# Thermal baths, detailed balance and the approach to the Gibbs state

## Premises and conventions

The system has a finite-dimensional Hilbert space and Hamiltonian $H=\sum_\varepsilon \varepsilon P_\varepsilon$, where $P_\varepsilon$ projects onto the level $\varepsilon$. It couples to a bath through $\sum_a A_a\otimes B_a$ with Hermitian $A_a$, $B_a$. Sort each coupling by the energy it exchanges:

$$A_a(\omega)=\sum_{\varepsilon'-\varepsilon=\hbar\omega}P_\varepsilon A_aP_{\varepsilon'},\qquad A_a(\omega)^\dagger=A_a(-\omega).$$

For $\omega>0$ the operator $A_a(\omega)$ lowers the system energy by $\hbar\omega$.

The bath enters through $C_{ab}(t)=\mathrm{Tr}[\rho_B B_a(t)B_b]$ and

$$\gamma_{ab}(\omega)=\frac1{\hbar^2}\int_{-\infty}^{\infty}dt\,e^{i\omega t}C_{ab}(t).$$

The matrix $\gamma(\omega)$ is taken to be Hermitian and positive definite at every Bohr frequency. The starting point is the Davies generator of the weak-coupling limit, $\mathcal L(\rho)=-\frac i\hbar[H+H_{LS},\rho]+\mathcal D(\rho)$, with

$$\mathcal D(\rho)=\sum_{\omega,a,b}\gamma_{ab}(\omega)\Big[A_b(\omega)\rho A_a(\omega)^\dagger-\tfrac12\{A_a(\omega)^\dagger A_b(\omega),\rho\}\Big].$$

The Lamb shift is $H_{LS}=\sum_{\omega,a,b} S_{ab}(\omega)A_a(\omega)^\dagger A_b(\omega)$ with Hermitian $S(\omega)$. Each product $A_a(\omega)^\dagger A_b(\omega)$ conserves energy, so $[H_{LS},H]=0$.

## Step 1: what the temperature does to the rates

**Predict:** if $B_a(t)$ is continued to $t-i\hbar\beta$, what happens to the operator order in $C_{ab}$?

For a finite bath with $\rho_B=e^{-\beta H_B}/Z_B$, the continuation gives $B_a(t-i\hbar\beta)=e^{\beta H_B}B_a(t)e^{-\beta H_B}$. Hence $\rho_BB_a(t-i\hbar\beta)=B_a(t)\rho_B$. Cyclicity of the trace and stationarity of $\rho_B$ then reverse the order:

$$C_{ab}(t-i\hbar\beta)=\mathrm{Tr}[\rho_BB_bB_a(t)]=C_{ba}(-t).$$

For an infinite bath this Kubo–Martin–Schwinger (KMS) condition is the premise that defines a thermal state. Assume also that $C_{ab}$ is analytic in the strip $-\hbar\beta<\mathrm{Im}\,t<0$, continuous up to its edges, integrable along both edges, and vanishing uniformly as $|\mathrm{Re}\,t|\to\infty$. The contour may then be shifted across the strip. With $z=t-i\hbar\beta$,

$$\hbar^2\gamma_{ba}(-\omega)=\int dt\,e^{i\omega t}C_{ba}(-t)=\int dt\,e^{i\omega t}C_{ab}(t-i\hbar\beta)=e^{-\beta\hbar\omega}\int dz\,e^{i\omega z}C_{ab}(z).$$

Exchanging the labels $a$ and $b$ gives

$$\boxed{\gamma_{ab}(-\omega)=e^{-\beta\hbar\omega}\gamma_{ba}(\omega)}$$

## Step 2: detailed balance as a symmetry

Let $\sigma=e^{-\beta H}/Z$ and $\langle Y,X\rangle=\mathrm{Tr}[\sigma Y^\dagger X]$. This is an inner product because $\sigma$ is positive definite. The Heisenberg dual, fixed by $\mathrm{Tr}[X\mathcal D(\rho)]=\mathrm{Tr}[\mathcal D^*(X)\rho]$, is

$$\mathcal D^*(X)=\sum_{\omega,a,b}\gamma_{ab}(\omega)\Big[A_a(\omega)^\dagger XA_b(\omega)-\tfrac12\{A_a(\omega)^\dagger A_b(\omega),X\}\Big].$$

**Predict:** which factor appears when $\sigma$ moves through $A_b(\omega)$?

The operator takes energy $\varepsilon'$ to $\varepsilon'-\hbar\omega$, so $\sigma A_b(\omega)=e^{\beta\hbar\omega}A_b(\omega)\sigma$. Now consider the form

$$\mathcal E(Y,X)=\tfrac12\sum_{\omega,a,b}\gamma_{ab}(\omega)\,\mathrm{Tr}\big\{\sigma[A_a(\omega),Y]^\dagger[A_b(\omega),X]\big\}.$$

Write $A_a$ for $A_a(\omega)$. Expanding the commutators gives four traces,

$$\mathrm{Tr}\,\sigma\big(Y^\dagger A_a^\dagger A_bX-Y^\dagger A_a^\dagger XA_b-A_a^\dagger Y^\dagger A_bX+A_a^\dagger Y^\dagger XA_b\big).$$

The first two already have the order found in $\langle Y,\mathcal D^*X\rangle$. The other two are brought to that order as follows.

- **Third trace.** Since $\sigma A_a^\dagger=e^{-\beta\hbar\omega}A_a^\dagger\sigma$, the trace $\mathrm{Tr}[\sigma A_a^\dagger Y^\dagger A_bX]$ equals $e^{-\beta\hbar\omega}\,\mathrm{Tr}[\sigma Y^\dagger A_bXA_a^\dagger]$. By Step 1 its weight becomes $\gamma_{ba}(-\omega)$. Relabelling $\omega\to-\omega$, $a\leftrightarrow b$ turns the sum into $\sum\gamma_{ab}(\omega)\mathrm{Tr}[\sigma Y^\dagger A_a^\dagger XA_b]$, which equals the second sum.
- **Fourth trace.** It equals $e^{-\beta\hbar\omega}\,\mathrm{Tr}[\sigma A_bA_a^\dagger Y^\dagger X]$. The same relabelling gives $\sum\gamma_{ab}(\omega)\mathrm{Tr}[\sigma A_a^\dagger A_bY^\dagger X]$. As $A_a^\dagger A_b$ commutes with $\sigma$, this is $\sum\gamma_{ab}(\omega)\mathrm{Tr}[\sigma Y^\dagger XA_a^\dagger A_b]$.

Adding the four sums with their signs and the prefactor $\tfrac12$ yields

$$\boxed{\langle Y,\mathcal D^*X\rangle=-\mathcal E(Y,X)}$$

Three consequences follow.

1. Since $\gamma(\omega)$ is Hermitian, $\mathcal E(Y,X)^*=\mathcal E(X,Y)$. Thus $\mathcal D^*$, the dissipator acting on observables, is self-adjoint in the Gibbs-weighted inner product. This is quantum detailed balance.
2. Setting $Y=1$ gives $\mathrm{Tr}[\sigma\mathcal D^*(X)]=0$ for every $X$, so $\mathcal D(\sigma)=0$. Both $H$ and $H_{LS}$ commute with $\sigma$, hence $\mathcal L(\sigma)=0$.
3. Since $\gamma(\omega)$ and $\sigma$ are positive definite, $\langle X,\mathcal D^*X\rangle\le0$, with equality if and only if $X$ commutes with every $A_a(\omega)$.

## Step 3: when the Gibbs state is the unique attractor

**Claim.** If only multiples of the identity commute with $H$ and all $A_a(\omega)$, every initial state converges to $\sigma$.

The Hamiltonian part of $\mathcal L^*$ is anti-self-adjoint in $\langle\cdot,\cdot\rangle$, because $H+H_{LS}$ commutes with $\sigma$. Therefore

$$\frac{d}{dt}\langle X,X\rangle=2\langle X,\mathcal D^*X\rangle\le0 .$$

Norms do not grow, so every eigenvalue of $\mathcal L^*$ has real part at most zero, and those on the imaginary axis have no Jordan blocks.

**Predict:** could an undamped oscillation survive?

Suppose $\mathcal L^*X=i\nu X$ with real $\nu$ and $X\neq0$. Then $\mathrm{Re}\langle X,\mathcal L^*X\rangle=0$, so $X$ commutes with every $A_a(\omega)$. It follows that $\mathcal D^*X=0$ and $[H_{LS},X]=0$, which leaves $[H,X]=\hbar\nu X$.

The set of $A_a(\omega)$ is closed under adjoints, so $X^\dagger X$ commutes with all of them. It also commutes with $H$, because $[H,X^\dagger]=-\hbar\nu X^\dagger$. By hypothesis $X^\dagger X=k\,1$ with $k>0$, so $X$ is invertible and

$$X^{-1}HX=H+\hbar\nu .$$

Taking the trace forces $\nu=0$. Then $X$ commutes with $H$ as well and is a multiple of the identity.

All other modes decay, so $X(t)\to k_X1$. Since $\mathrm{Tr}[\sigma X(t)]$ is conserved, $k_X=\mathrm{Tr}[\sigma X]$. Thus $\mathrm{Tr}[\rho(t)X]\to\mathrm{Tr}[\sigma X]$ for every $X$, which proves the claim.

## Step 4: what a conserved sector changes

Let orthogonal projections $P_k$ with $\sum_kP_k=1$ commute with $H$ and all $A_a(\omega)$. Then $\mathcal L^*(P_k)=0$, so each weight $p_k=\mathrm{Tr}[P_k\rho]$ is conserved. The block $P_k\rho P_k$ obeys its own Davies equation, with $P_kH$ and $P_kA_a(\omega)$. If only multiples of $P_k$ commute with these inside the sector, Step 3 gives

$$P_k\rho(t)P_k\to p_k\sigma_k,\qquad \sigma_k=\frac{P_k\sigma}{\mathrm{Tr}[P_k\sigma]} .$$

The bath fixes the state within a sector, and the preparation fixes the weights.

## Illustration: ortho and para sectors of a model H₂ rotor

Model H₂ as a rigid rotor with energies $E_J=BJ(J+1)$, $J\le9$, and an assumed rotational constant $B=$ 7.5 meV. The nuclei are identical spin-½ fermions, and the remaining electronic and vibrational factor is taken as symmetric under their exchange. Exchange multiplies a rotational state by $(-1)^J$. Antisymmetry therefore pairs even $J$ with the nuclear singlet (para) and odd $J$ with the triplet (ortho).

Let the bath couple to five independent components of $Q_{ij}=n_in_j-\delta_{ij}/3$, restricted to $J\le9$, where $\mathbf n$ is the unit vector along the molecular axis. These operators leave nuclear spin untouched. Tracing over spin gives a Davies equation for the rotor alone, without even–odd coherences, because singlet and triplet are orthogonal.

**Predict:** which rotor operators $X$ commute with $H$ and all the couplings?

- Commuting with $H$ makes $X$ block diagonal in $J$.
- Let $\mathbf J$ be the angular momentum in units of $\hbar$. Within a block $J\ge1$, the Wigner–Eckart theorem makes $Q_{ij}$ proportional to $\tfrac12\{J_i,J_j\}-\tfrac13J(J+1)\delta_{ij}$. The factor is nonzero, since $\langle J,J|n_z^2|J,J\rangle=1/(2J+3)\neq1/3$.
- So $X$ commutes with $\{J_\pm,J_z\}$, which takes $|m\rangle$ to $(2m\pm1)J_\pm|m\rangle$. As $2m\pm1\ne0$ for integer $m$, the kernel of $\{J_+,J_z\}$ is spanned by $|J,J\rangle$, which must be an eigenvector of $X$. Repeated action of $\{J_-,J_z\}$ extends its eigenvalue $x_J$ to the whole block. The block $J=0$ is one-dimensional.
- $Q_{zz}$ links $J$ to $J+2$, because $u^2P_J(u)$, with $P_J$ the Legendre polynomial, has degree $J+2$. Hence $x_{J+2}=x_J$. Every $Q_{ij}$ is even in $\mathbf n$, so it does not link even to odd $J$.

The commuting operators are thus $x_{\rm para}P_{\rm even}+x_{\rm ortho}P_{\rm odd}$, and Step 4 applies.

Prepare the full model, nuclear spins included, in equilibrium at $T_0=$ 300 K. Then couple it to this spin-blind bath at $T=$ 20 K. With

$$Z_{e,o}(T)=\sum_{J\ \text{even, odd}}(2J+1)e^{-E_J/k_BT},\qquad f(T)=\frac{3Z_o(T)}{Z_e(T)+3Z_o(T)},$$

the conserved ortho weight is $f(T_0)$. The final mean rotational energy is

$$U_\infty=[1-f(T_0)]\,U_e(T)+f(T_0)\,U_o(T),$$

where $U_{e,o}(T)$ are the Gibbs means within the sectors. Full equilibrium, with conversion allowed, would replace $f(T_0)$ by $f(T)$.

| Final state at $T$ | Ortho weight | Mean energy (meV) |
|---|---|---|
| sectors conserved | 0.749 | 11.2 |
| full equilibrium | 0.00149 | 0.0224 |

The difference, $[f(T_0)-f(T)]\,[U_o(T)-U_e(T)]=$ 11.2 meV per molecule, stays in the model rotor: this bath thermalises each sector but does not convert ortho into para.

With the sectors conserved, the final mean energy levels off at a nonzero value as the bath gets colder, whereas in full equilibrium it falls towards zero. Both energies are plotted against the bath temperature $T$, with $B=$ 7.5 meV and the preparation temperature $T_0=$ 300 K held fixed. The curves meet at $T=T_0$, where the conserved ortho weight is also the equilibrium one.

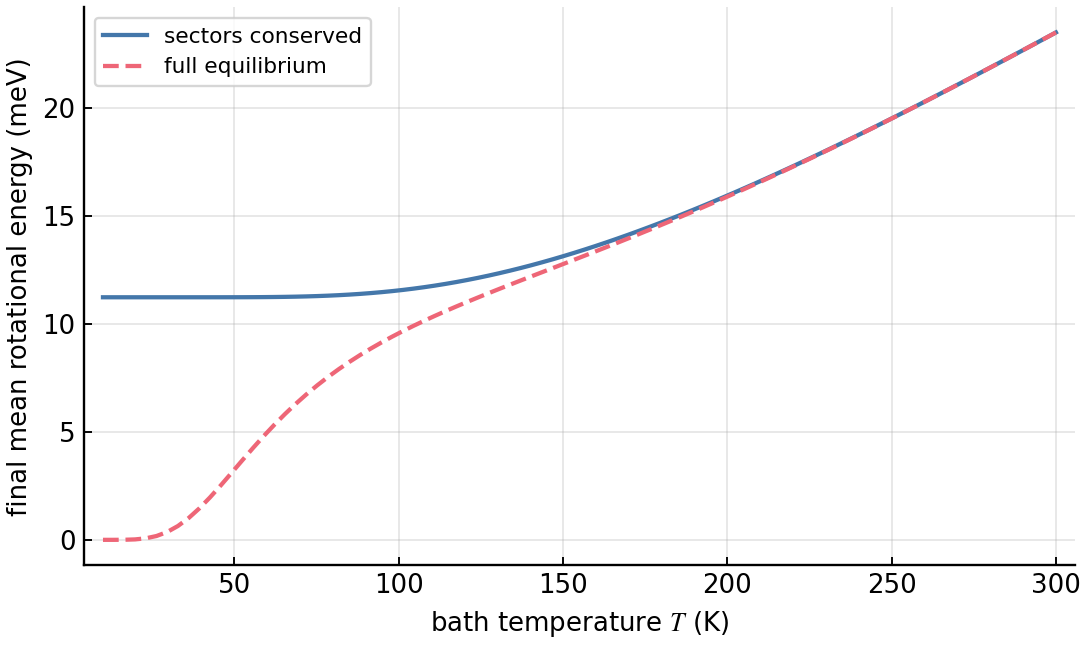

